Random-phase dipole elements: O 2p tail states to the metal s band in a model of amorphous In-Ga-Zn oxide

PROBLEM

A model of amorphous In-Ga-Zn oxide (a-IGZO) is divided into N sites of volume a³ each, so that V = N a³. Every site carries one O 2p valence orbital and one s-like conduction orbital built from the metal s functions around the oxygen. All orbitals are orthonormal. The dipole operator connects the two orbitals of the same site only, and the mean square of this local element of x is x_a². All material parameters below are assumed values of the model.

Sites and states
• site length a = 0.28 nm (assumed)
• local dipole length x_a = 0.1 nm (assumed)
• volume considered V = 2 × 10⁵ nm³ (given)
• localisation lengths of two valence tail states: ξ₁ = 1 nm and ξ₂ = 3 nm (assumed)

Densities of states, per volume and energy, both spins counted
• Valence energies u are measured upwards from the valence mobility edge. States with u < 0 are extended and have the constant density g_v = g₀. States with u > 0 are localised and have g_v = g₀ exp(−u/w).
• g₀ = 5 × 10²¹ cm⁻³ eV⁻¹ and w = 0.1 eV (assumed)
• The conduction band starts at its mobility edge u = E_g, with E_g = 3.2 eV (assumed). Above it all states are extended and g_c = g₁ √((u − E_g)/E_s).
• g₁ = 10²¹ cm⁻³ eV⁻¹ at E_s = 1 eV above the edge (assumed)

Conventions: a localised state has the amplitude envelope exp(−d/ξ) at distance d from its centre, hence the density envelope exp(−2d/ξ). The valence states are full and the conduction states empty. The light is polarised along x, and its macroscopic field acts on every site. The site amplitudes of the states have independent random phases.

Find
(a) the mean squared dipole element from each tail state, and from an extended valence state, to an extended conduction state;
(b) ε₂ at photon energies of 3.0, 3.1, 3.2, 3.3 and 3.4 eV, and its behaviour at the mobility gap E_g;
(c) the mean squared element between a valence tail state and an added localised conduction state, both with ξ₁, at centre separations r of 1, 3 and 6 nm.

SOLUTION

Step 1. Average over the phases

Write the valence state with amplitudes A_n on the O 2p orbitals and the conduction state with amplitudes B_n on the s-like orbitals. Since the dipole operator acts within a site,

  x_cv = Σ_n B_n* A_n x_n.

Its square is a double sum over sites n and m. The terms with n ≠ m carry a random phase and average to zero. The terms with n = m have no phase and remain:

  ⟨|x_cv|²⟩ = x_a² Σ_n |A_n|² |B_n|².  (1)

Here the local dipoles x_n are taken as independent of the amplitudes. Random phases in one of the two states are sufficient for (1).

Step 2. Part (a): an extended final state

An extended state has the mean weight |B_n|² = 1/N on each site, independent of A_n. Equation (1) becomes

  ⟨|x_cv|²⟩ = (x_a²/N) Σ_n |A_n|² = x_a²/N = x_a² a³/V.  (2)

The sum is 1 by normalisation, whether the valence state is extended or localised. The localisation length has dropped out.

The cancellation can be followed in the number of sites that a tail state occupies, P = 1/Σ_n |A_n|⁴. For ξ > a we replace sums over sites by integrals. The normalised envelope is then

  |A_n|² = (a³/πξ³) exp(−2d/ξ),

and integrating its square gives P = 8πξ³/a³. For the two tail states this is
• ξ₁: P = 1140 sites
• ξ₂: P = 3.09 × 10⁴ sites

The wider state meets the conduction state on more sites, but has less weight on each. In (1) the two changes compensate: P sites, each with weight 1/P, contribute P × (1/P) × (1/N) = 1/N.

With numbers, a³ = 0.0220 nm³ and N = V/a³ = 9.11 × 10⁶. Therefore

  ⟨|x_cv|²⟩ = (0.1 nm)² / 9.11 × 10⁶ = 1.10 × 10⁻⁹ nm²,

with the root mean square 3.31 × 10⁻⁵ nm. This value holds for ξ₁, for ξ₂ and for the extended valence state.

Step 3. From the dipole element to ε₂

A field F cos ωt along x adds the energy eFx cos ωt. Fermi's golden rule gives each transition the rate

  (2π/ħ) (eF/2)² |x_cv|² δ(E_c − E_v − ħω).

Multiply by ħω, sum over the transitions and equate the result to the absorbed power ½ ε₀ ε₂ ω F² V:

  ε₂ = (πe²/ε₀V) Σ |x_cv|² δ(E_c − E_v − ħω).  (3)

The prefactor can be checked on a single transition of energy E₀ between levels without static dipoles. The Kramers–Kronig relation turns (3) into a static susceptibility of 2e²|x_cv|²/(ε₀VE₀). The same value follows from the second-order shift −(eF|x_cv|)²/E₀ of the lower level in a static field F, which equals −½αF² for a polarisability α.

Light conserves spin here. Each spin has half of each density of states, so the two spins together give V² g_v g_c/2 pairs per squared energy interval. Insert (2), which is the same for all pairs in this model:

  ε₂(E) = K J(E),  K = πe² x_a² a³/(2ε₀),  J(E) = ∫ g_v(u) g_c(u + E) du.  (4)

The volume V has cancelled. With e²/ε₀ = 18.1 eV nm,

  K = (π/2) × 18.1 eV nm × (0.1 nm)² × 0.0220 nm³ = 0.00624 eV nm⁶.

Step 4. Part (b): the joint density of states

Below the gap, E < E_g, a transition can start only from tail states with u > E_g − E. The integral is

  J = g₀ g₁ ∫ exp(−u/w) √((u + E − E_g)/E_s) du = J₀ exp(−(E_g − E)/w),
  J₀ = (√π/2) g₀ g₁ w √(w/E_s).

In nanometres the densities are g₀ = 5.00 nm⁻³ eV⁻¹ and g₁ = 1.00 nm⁻³ eV⁻¹, so that J₀ = 0.140 nm⁻⁶ eV⁻¹.

Above the gap, set y = (E − E_g)/w. The whole tail now contributes, together with extended states down to u = −(E − E_g):

  J = J₀ [T(y) + X(y)],
  T(y) = 2√(y/π) + exp(y) erfc(√y)  (tail states),
  X(y) = 4y^(3/2)/(3√π)  (extended states).

T follows from ∫ exp(−t) √t dt between y and ∞ by one integration by parts. X follows from integrating the square root over the extended states.

Results:

  E = 3.0 eV: J = 0.0190 nm⁻⁶ eV⁻¹, ε₂ = 1.18 × 10⁻⁴
  E = 3.1 eV: J = 0.0515 nm⁻⁶ eV⁻¹, ε₂ = 3.22 × 10⁻⁴
  E = 3.2 eV: J = 0.140 nm⁻⁶ eV⁻¹, ε₂ = 8.74 × 10⁻⁴
  E = 3.3 eV: J = 0.323 nm⁻⁶ eV⁻¹, ε₂ = 0.00202
  E = 3.4 eV: J = 0.569 nm⁻⁶ eV⁻¹, ε₂ = 0.00355

At the gap T = 1 and X = 0, so both expressions for J give J₀. Their slopes also agree, each being J₀/w. Hence ε₂ has neither a step nor a kink at the mobility gap.

Localised initial states still contribute above E_g. Their share of ε₂ is 67.4 % at 3.3 eV and 47.6 % at 3.4 eV.

The contributions of the tail states and of the extended valence states to ε₂ are compared with their sum in the plot against photon energy, for w = 0.1 eV and the other parameters as given above. Below E_g the tail states supply all of ε₂; the extended states set in at E_g and overtake them between 3.3 and 3.4 eV. The sum passes smoothly through the mobility gap.

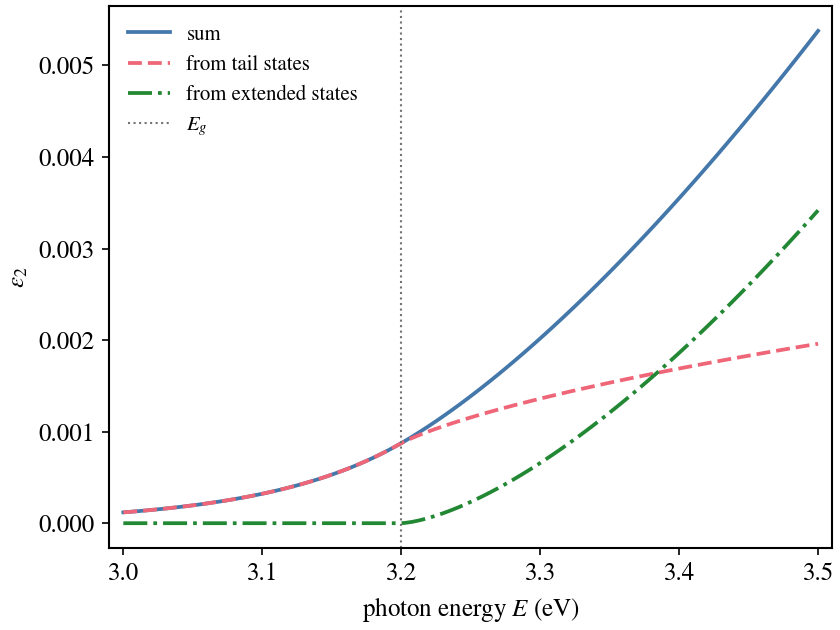

The ratio ε₂/J shows what the equal matrix elements do. Suppose that the squared elements of the tail states were changed by a factor f. Then ε₂/J would be fK below the gap and K(fT + X)/(T + X) above it. With f = 1, as derived in (2), the ratio is K on both sides. In this model a spectrum of ε₂ therefore gives the shape of J, and the dipole element adds no feature of its own at the mobility gap.

Step 5. Part (c): both states localised

Now neither weight in (1) is spread over the volume. Insert two normalised envelopes with the same ξ and centres a distance r apart. With d₁ and d₂ the distances from the two centres,

  ⟨|x_cv|²⟩ = x_a² a³ (1/πξ³)² ∫ exp(−2(d₁ + d₂)/ξ) d³R.

Use the coordinates p = (d₁ + d₂)/r from 1 to ∞, q = (d₁ − d₂)/r from −1 to 1, and the angle about the axis. The volume element is (r³/8)(p² − q²) dp dq dφ. The integrals over φ and q give the factors 2π and 2p² − 2/3. With s = 2r/ξ the remaining integral is

  ∫ exp(−sp) (2p² − 2/3) dp = (4/s³)(1 + s + s²/3) exp(−s),

taken from p = 1 to ∞. Collecting the factors,

  ⟨|x_cv|²⟩ = x_a² (a³/8πξ³) (1 + s + s²/3) exp(−s),  s = 2r/ξ.  (5)

At r = 0 this is x_a²/P. At large r the logarithmic slope tends to −2/ξ, so the fall is exp(−2r/ξ) multiplied by a polynomial.

For ξ₁ the prefactor is x_a² a³/(8πξ₁³) = 8.73 × 10⁻⁶ nm², and

  r = 1 nm: ⟨|x_cv|²⟩ = 5.12 × 10⁻⁶ nm²
  r = 3 nm: ⟨|x_cv|²⟩ = 4.11 × 10⁻⁷ nm²
  r = 6 nm: ⟨|x_cv|²⟩ = 3.27 × 10⁻⁹ nm²

From 3 to 6 nm the element squared falls by the factor 0.00796. The exponential alone gives 0.00248; the polynomial supplies the rest.

Equation (5) also connects back to (2). Place the second centre at random with uniform probability in a volume V whose dimensions are large against ξ. Integrating (5) over all separations and dividing by V gives x_a² a³/V again. A close pair thus has a large element and a distant pair a small one, while the average over uncorrelated centres equals the value for an extended final state.

ANSWERS

(a) ⟨|x_cv|²⟩ = x_a² a³/V = 1.10 × 10⁻⁹ nm² for both tail states and for the extended valence state.
(b) ε₂ = K J(E), with ε₂ = 8.74 × 10⁻⁴ at E_g and no step there.
(c) ⟨|x_cv|²⟩ falls with separation according to (5), from 5.12 × 10⁻⁶ nm² at 1 nm to 3.27 × 10⁻⁹ nm² at 6 nm.